\textbf{Lecturer:} A furnace grows an oxide film run after run, and a controller corrects the recipe from the measured thickness. Find the loop gain $k$, the fraction of a measured deviation that one correction removes, and the variance $v$ of the random-walk steps in the thickness. The data are made for the exercise and rounded:
\begin{itemize}
\item Gauge checks reject a fraction $q=0.30\pm 0.02$ of the results.
\item Accepted deviations from target have root mean square $s=1.25\pm 0.04$ nm.
\item For consecutive runs that are both accepted, the regression line through zero of the next deviation on the present one has slope $r=0.42\pm 0.05$.
\end{itemize}
The $\pm$ values are standard errors, rounding included. The three data come from separate, independent records of the same loop in its stationary state.

\textbf{Student:} But the rejected runs are invisible. How can $s$ speak for them?

\textbf{Lecturer:} Through the premises. Let $\gamma_t=1$ if result $t$ is accepted, with probability $p=1-q$, and $\gamma_t=0$ otherwise. Accepted results carry no gauge error and reach the controller before the next run; after a rejection the recipe is held. The deviation $x_t$ then obeys
\begin{equation}
x_{t+1}=(1-k\gamma_t)\,x_t+w_t .
\end{equation}
The steps $w_t$ are independent, with mean zero and variance $v>0$. The $\gamma_t$ are independent of one another, of the steps and of the starting deviation. Since $x_t$ depends on earlier acceptances but not on $\gamma_t$, accepted runs have the same mean square $V$ as all runs, and $s^2$ estimates $V$.

\textbf{Student:} Then the slope averages over $\gamma_t$ and equals $1-pk$.

\textbf{Lecturer:} Over all pairs, yes. Your pairs have $\gamma_t=1$, and $\gamma_{t+1}$ is independent of both deviations. Hence
\begin{equation}
r=\frac{E[x_tx_{t+1}\mid\gamma_t=1]}{V}=1-k,
\qquad k=1-r=0.58.
\end{equation}

\textbf{Student:} With the recipe held, the walk runs free. Why should $V$ be finite at all?

\textbf{Lecturer:} Square the recursion and average; the cross term vanishes. With $V_t=E[x_t^2]$,
\begin{equation}
V_{t+1}=\left[1-p+p(1-k)^2\right]V_t+v=\left[1-pk(2-k)\right]V_t+v .
\end{equation}
The bracket is nonnegative, and it is below 1 exactly when $p>0$ and $0<k<2$. Then $V_t$ converges to
\begin{equation}
V=\frac{v}{p\,k(2-k)} .
\end{equation}
Since $k(2-k)=1-r^2$, the data give
\begin{equation}
v=(1-q)\,s^2(1-r^2)=0.90\ \mathrm{nm}^2 .
\end{equation}

\textbf{Student:} That multiplies three uncertain numbers. How much of it do you believe?

\textbf{Lecturer:} For the gain, $\delta k=-\delta r$, so $u_k=u_r=0.05$. For $v$, differentiate the logarithm:
\begin{equation}
\frac{\delta v}{v}=-\frac{\delta q}{1-q}+\frac{2\,\delta s}{s}-\frac{2r\,\delta r}{1-r^2} .
\end{equation}
Independent errors add in squares, to first order:
\begin{equation}
\left(\frac{u_v}{v}\right)^2=\left(\frac{u_q}{1-q}\right)^2+\left(\frac{2u_s}{s}\right)^2+\left(\frac{2r\,u_r}{1-r^2}\right)^2 .
\end{equation}
The three relative errors are 0.029, 0.064 and 0.051, the largest coming from $s$. So $v=0.90\pm 0.08$ nm$^2$.

\textbf{Student:} With data missing, surely $k=1$ would overcorrect?

\textbf{Lecturer:} No: $k(2-k)=1-(1-k)^2$ peaks at $k=1$ for every $p>0$. The minimum variance is
\begin{equation}
V_{\min}=\frac{v}{p}=s^2(1-r^2),
\end{equation}
in which $q$ and its error cancel. Halving the relative errors from $s$ and $r$ for the square root gives a predicted root mean square of $1.13\pm 0.05$ nm at $k=1$, against the present 1.25 nm.

All three curves of $\sqrt{V}$ against the gain have their minimum at $k=1$; a larger rejected fraction raises the curve without moving the minimum. They are drawn for $q=0$, 0.30 and 0.60, with the step variance held at $v=0.90$ nm$^2$. The vertical line marks the present gain, $k=0.58$.

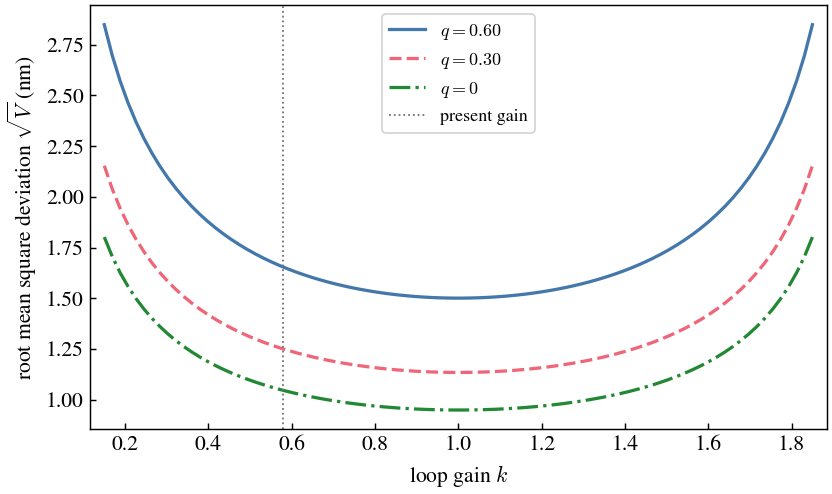

